# Gap-regularised PT2 in the Hubbard dimer as the hopping vanishes

## Problem

Two electrons occupy two equivalent sites with the Hamiltonian

$$H=-t\sum_{\sigma}\left(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}\right)+U\sum_{i=1,2}n_{i\uparrow}n_{i\downarrow},$$

where $t>0$ is the hopping and $U>0$ the on-site repulsion. This is a model system with an assumed repulsion $U$ = 4 eV. The hopping term is the unperturbed Hamiltonian, and the repulsion term, called $V$, is the perturbation. The reference state is the spin-restricted determinant with both electrons in the bonding orbital. Correlation energies are measured from its energy $E_{\rm ref}=\langle H\rangle$.

The second-order (PT2) correlation energy is a sum over excited determinants $n$,

$$E_c=-\sum_n |V_n|^2 f(D_n),\qquad f(D)=\frac1D. \tag{1}$$

Here $V_n$ is the matrix element of $V$ between the reference and determinant $n$. The denominator $D_n>0$ is the sum of the energies of the orbitals filled in the excitation minus the sum for those emptied. A gap regulariser replaces $1/D$ in (1) by one of

$$f_s=\frac{1-e^{-sD}}{D},\qquad f_\kappa=\frac{\left(1-e^{-\kappa D}\right)^2}{D},\qquad f_d=\frac{1}{D+d}. \tag{2}$$

We call these the truncated form, the $\kappa$ form and the level shift. Their positive parameters have the assumed values $s$ = 0.4 eV⁻¹, $\kappa$ = 0.4 eV⁻¹ and $d$ = 2.5 eV, so that $d=1/s$.

1. Find the correlation energy from PT2 and from diagonalisation, and follow both as $t\to0$.
2. Write each function in (2) as a Laplace integral.
3. Find the upper bound of each function and its behaviour at small $D$.
4. Find how each returns to $1/D$ at large $D$.
5. Evaluate the correlation energies at $t$ = 5, 1, 0.1 and 0.01 eV.
6. Decide which parameter values reproduce the ground-state energy at $t\to0$, and find how that limit is approached.

## Solution

At each prompt, write down your prediction before reading on.

### Step 1. Reduce the sum to one term

The bonding and antibonding orbitals are $g=(1+2)/\sqrt2$ and $u=(1-2)/\sqrt2$, where 1 and 2 stand for the site orbitals. Their energies are $-t$ and $+t$. A mean-field potential that treats the two sites alike adds the same constant to both energies, and this constant cancels from $D$.

Let $|ij\rangle$ have the spin-up electron on site $i$ and the spin-down electron on site $j$. The reference and the doubly excited determinant are

$$|gg\rangle=\tfrac12\left(|11\rangle+|12\rangle+|21\rangle+|22\rangle\right),$$

$$|uu\rangle=\tfrac12\left(|11\rangle-|12\rangle-|21\rangle+|22\rangle\right).$$

> **Predict.** Which excited determinants couple to the reference? Does the coupling weaken as $t\to0$?

The repulsion multiplies $|11\rangle$ and $|22\rangle$ by $U$ and annihilates the other two states, so $V|gg\rangle=\tfrac U2(|11\rangle+|22\rangle)$. This vector is even under exchange of the sites. The single excitations are odd, so their matrix elements vanish. The double excitation has

$$K=\langle uu|V|gg\rangle=\frac U2,\qquad D=4t.$$

Likewise $\langle gg|V|gg\rangle=\langle uu|V|uu\rangle=U/2$. Therefore

$$E_{\rm ref}=\frac U2-\frac D2,\qquad E_c=-K^2f(D), \tag{3}$$

with $K^2$ = 4 eV². Unregularised PT2 gives $E_c=-U^2/(16t)$. The coupling is independent of $t$ while the unoccupied level descends onto the occupied one, so this energy diverges to $-\infty$ as $t\to0$.

### Step 2. Diagonalise

> **Predict.** At $t=0$ the electrons can sit on different sites at no cost. What must the correlation energy be there?

In the basis $|gg\rangle,|uu\rangle$ the Hamiltonian is

$$\begin{pmatrix}U/2-D/2 & U/2\\ U/2 & U/2+D/2\end{pmatrix},$$

with lower eigenvalue

$$E_0=\frac{U-\sqrt{U^2+D^2}}{2}.$$

The remaining two-electron states are the odd singlet $(|11\rangle-|22\rangle)/\sqrt2$ at energy $U$ and the triplet at energy zero. Since $E_0<0$, it is the ground-state energy. Subtracting $E_{\rm ref}$ and rationalising puts the correlation energy into the form (3):

$$E_c^{\rm diag}=-K^2f_{\rm diag},\qquad f_{\rm diag}=\frac{2}{D+\sqrt{D^2+U^2}}. \tag{4}$$

At $D\to0$, $f_{\rm diag}\to2/U$ and $E_c^{\rm diag}\to-U/2$ = −2 eV. This cancels the repulsion $U/2$ in the reference and leaves $E_0\to0$. Because $\sqrt{D^2+U^2}>D$, we also have $f_{\rm diag}<1/D$: PT2 overestimates the magnitude of the dimer's correlation energy at every $t>0$.

### Step 3. Write the denominators as Laplace integrals

For $D>0$,

$$\frac1D=\int_0^\infty e^{-D\tau}\,d\tau,$$

where $\tau$ has the unit eV⁻¹. As $D\to0$ the integrand tends to 1, so the divergence comes from the infinite range of $\tau$. Introduce a dimensionless weight $w$:

$$f(D)=\int_0^\infty w(\tau)\,e^{-D\tau}\,d\tau. \tag{5}$$

> **Predict.** Which weights give the three functions in (2)? For the $\kappa$ form, expand the square first. Can its weight be positive everywhere?

Stopping the integral at $\tau=s$ gives

$$\int_0^s e^{-D\tau}\,d\tau=\frac{1-e^{-sD}}{D}=f_s.$$

Thus $w_s=1$ below $s$ and $w_s=0$ above it. The level shift has $w_d=e^{-\tau d}$, because the two exponents then add to $-(D+d)\tau$.

For the $\kappa$ form, split the expanded square into two differences:

$$f_\kappa=\frac{1-e^{-\kappa D}}{D}-\frac{e^{-\kappa D}-e^{-2\kappa D}}{D}=\int_0^\kappa e^{-D\tau}\,d\tau-\int_\kappa^{2\kappa}e^{-D\tau}\,d\tau.$$

Its weight is $+1$ between 0 and $\kappa$, $-1$ between $\kappa$ and $2\kappa$, and zero beyond.

### Step 4. Close the gap and find the bounds

> **Predict.** Set $D=0$ in (5). What does the area under each weight tell you?

All three weights are absolutely integrable, so $f(0)=\int_0^\infty w\,d\tau$. The areas are $s$ for the truncated form, $1/d$ for the level shift and zero for the $\kappa$ form.

The weights $w_s$ and $w_d$ are non-negative, and $e^{-D\tau}$ decreases with $D$. Both functions therefore decrease from their values at $D=0$:

$$0<f_s\le s,\qquad 0<f_d\le\frac1d. \tag{6}$$

With the assumed parameters, both correlation energies tend to $-K^2s=-K^2/d$ = −1.60 eV as $t\to0$, and neither falls below this value.

In the $\kappa$ form the positive and negative areas cancel. Inserting $1-e^{-\kappa D}=\kappa D-\tfrac12\kappa^2D^2+\dots$ gives

$$f_\kappa=\kappa^2D-\kappa^3D^2+O(D^3).$$

The dimer's correlation energy then vanishes linearly, $E_c^\kappa=-\kappa^2U^2t+O(t^2)$.

> **Predict.** The function $f_\kappa$ is positive and vanishes at both $D\to0$ and $D\to\infty$. How do the position and height of its maximum scale with $\kappa$?

Put $x=\kappa D$, so that $f_\kappa=\kappa\,\varphi(x)$ with $\varphi=(1-e^{-x})^2/x$. The position scales as $1/\kappa$ and the height as $\kappa$. Differentiation gives

$$\varphi'(x)=\frac{e^{-x}\left(1-e^{-x}\right)}{x^2}\left(1+2x-e^x\right).$$

The prefactor is positive for $x>0$. The last bracket is concave, starts from zero with slope $+1$ and tends to $-\infty$. It therefore has a single positive root $x_*$, at which $\varphi$ takes its global maximum. Solving

$$e^{x_*}=1+2x_*$$

numerically gives $x_*$ = 1.256. At this root $1-e^{-x_*}=2x_*/(1+2x_*)$, so

$$0<f_\kappa\le\varphi_*\kappa,\qquad \varphi_*=\frac{4x_*}{(1+2x_*)^2}, \tag{7}$$

with $\varphi_*$ = 0.407.

For the dimer the maximum lies at $t_*=x_*/(4\kappa)$ = 0.785 eV. There $f_\kappa$ = 0.163 eV⁻¹ and $E_c^\kappa$ = −0.652 eV. As $t$ drops below $t_*$, the magnitude of $E_c^\kappa$ shrinks, whereas that of $E_c^{\rm diag}$ keeps growing by (4).

The bounds (6) and (7) hold term by term in (1). For any finite set of positive denominators, the magnitude of the regularised sum is therefore at most $\sum_n|V_n|^2$ multiplied by $s$, $1/d$ or $\varphi_*\kappa$, respectively.

### Step 5. Open the gap

> **Predict.** At large $D$ the factor $e^{-D\tau}$ confines the integral to small $\tau$. Which weights equal 1 over a whole interval next to $\tau=0$, and what follows for their deviation from $1/D$?

The deviation is

$$\frac1D-f=\int_0^\infty\left[1-w(\tau)\right]e^{-D\tau}\,d\tau.$$

For the truncated and $\kappa$ forms the integrand is zero up to $\tau=s$ and $\tau=\kappa$. Their deviations are exponentially small:

$$\frac1D-f_s=\frac{e^{-sD}}{D},\qquad \frac1D-f_\kappa=\frac{2e^{-\kappa D}-e^{-2\kappa D}}{D}.$$

For the level shift, $1-w_d$ rises from the origin with slope $d$, and the deviation follows a power law:

$$\frac1D-f_d=\frac{d}{D(D+d)}=\frac{d}{D^2}+O(D^{-3}).$$

Expanding (4) gives the error of PT2 itself,

$$\frac1D-f_{\rm diag}=\frac{U^2}{4D^3}+O(D^{-5}).$$

At sufficiently large $D$, the level shift thus changes the energy by more than the error of PT2, while the two exponential forms change it by less.

At $t$ = 5 eV, where $D$ = 20 eV, this ordering already holds. The fraction $1-Df$ removed from the PT2 energy is 0.0335 % for the truncated form, 0.0671 % for the $\kappa$ form and 11.1 % for the level shift. Reaching the diagonalisation result requires the removal of 0.980 %.

### Step 6. Evaluate the energies

Take $t$ = 1 eV. Then $D$ = 4 eV, and the dimensionless exponents are $sD=\kappa D$ = 1.60. Equations (2) and (3) give:

- Truncated form: $E_c^s$ = −(4 eV²)(0.1995 eV⁻¹) = -0.798 eV.
- The $\kappa$ form: $E_c^\kappa$ = −(4 eV²)(0.1592 eV⁻¹) = -0.637 eV.
- Level shift: $E_c^d$ = −(4 eV²)(0.1538 eV⁻¹) = -0.615 eV.

> **Predict.** As $t$ decreases, which correlation energy diverges, which level off, and which turns back towards zero?

All entries in the table are in eV.

| $t$ | Diagonalisation | PT2 | Truncated | $\kappa$ form | Level shift |
|---|---|---|---|---|---|
| 5 | -0.198 | -0.200 | -0.200 | -0.200 | -0.178 |
| 1 | -0.828 | -1.000 | -0.798 | -0.637 | -0.615 |
| 0.1 | -1.810 | -10.000 | -1.479 | -0.219 | -1.379 |
| 0.01 | -1.980 | -100.000 | -1.587 | -0.025 | -1.575 |
| $\to0$ | -2.000 | $-\infty$ | -1.600 | 0 | -1.600 |

PT2 diverges as $1/t$. The truncated and shifted energies level off at the bounds set by (6), and the $\kappa$ form turns back. With the assumed parameters, all three regularised energies are finite at $t\to0$ and all three miss the diagonalisation result.

The five curves of $-E_c$ against $t$, drawn on logarithmic axes for $U$ = 4 eV, $s$ = 0.4 eV⁻¹, $\kappa$ = 0.4 eV⁻¹ and $d$ = 2.5 eV, run close together at large hopping and fan out as the gap closes. PT2 keeps rising along a straight line, while the truncated form and the level shift flatten towards 1.60 eV, short of the 2 eV approached by diagonalisation. The $\kappa$ form peaks at $t_*$ = 0.785 eV and falls in proportion to $t$ at small hopping.

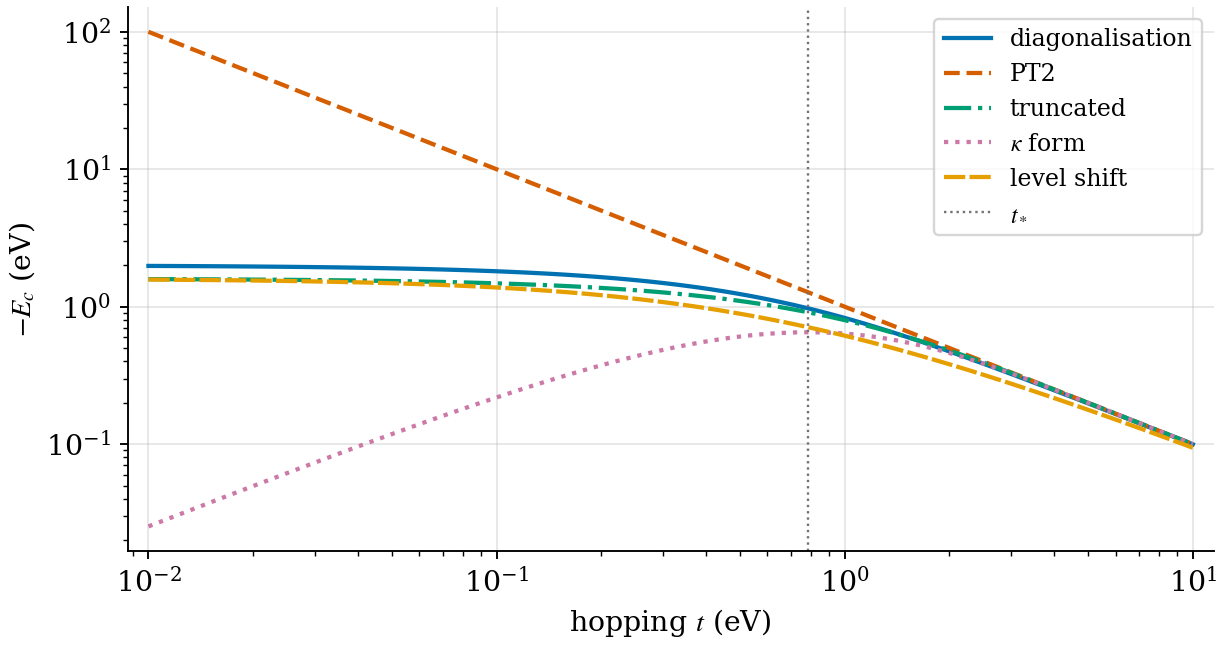

### Step 7. Match the limit

> **Predict.** Can a choice of $s$, $d$ or $\kappa$ make the total energy vanish at $t\to0$, as $E_0$ does?

By (3), the total energy is

$$E=\frac U2-\frac D2-\frac{U^2}{4}f(D). \tag{8}$$

With the assumed parameters it tends to 0.400 eV for the truncated form and the level shift. For the $\kappa$ form it tends to $U/2$ = 2 eV, whatever fixed finite $\kappa$ is chosen, because $f_\kappa(0)=0$.

A vanishing limit requires $f(0)=2/U$. This means $s=2/U$ = 0.500 eV⁻¹ or $d=U/2$ = 2 eV. Both values depend on $U$, so one fixed parameter cannot give the correct limit for two dimers with different repulsions.

> **Predict.** With these choices the two forms agree at $D=0$. Do they also agree to first order in $D$?

Expand each function with its matched parameter:

$$f_{\rm diag}=\frac2U-\frac{2D}{U^2}+\frac{D^2}{U^3}+O(D^4),$$

$$f_s=\frac2U-\frac{2D}{U^2}+\frac{4D^2}{3U^3}+O(D^3),$$

$$f_d=\frac2U-\frac{4D}{U^2}+O(D^2).$$

In (8), a linear term $-2D/U^2$ in $f$ cancels the $-D/2$ of the reference energy. The truncated form has this term, while the level shift has twice as much. With $D=4t$,

$$E_0=-\frac{4t^2}{U}+O(t^4),\qquad E^s=-\frac{16t^2}{3U}+O(t^3),\qquad E^d=2t+O(t^2).$$

The matched truncated form reproduces the sign and the quadratic dependence of $E_0$, with a coefficient too large by the factor $4/3$. The matched level shift approaches zero linearly and from above. At $t$ = 0.1 eV the unexpanded formulas give $E_0$ = −9.98 meV, $E^s$ = −12.7 meV and $E^d$ = 133 meV.

## Result

The bounds and expansions below hold for $D>0$ and positive parameters. The last row applies to the two-electron dimer with equivalent sites and a spin-restricted reference, with $U$ and the parameters held fixed as $t\to0$.

| | Truncated | $\kappa$ form | Level shift |
|---|---|---|---|
| Leading term at small $D$ | $s$ | $\kappa^2D$ | $1/d$ |
| Upper bound of $f$ | $s$ | 0.407 $\kappa$, at $\kappa D$ = 1.256 | $1/d$ |
| Leading term of $1/D-f$ at large $D$ | $e^{-sD}/D$ | $2e^{-\kappa D}/D$ | $d/D^2$ |
| Limit of $E_c$, against $-U/2$ from diagonalisation | $-sU^2/4$ | 0 | $-U^2/(4d)$ |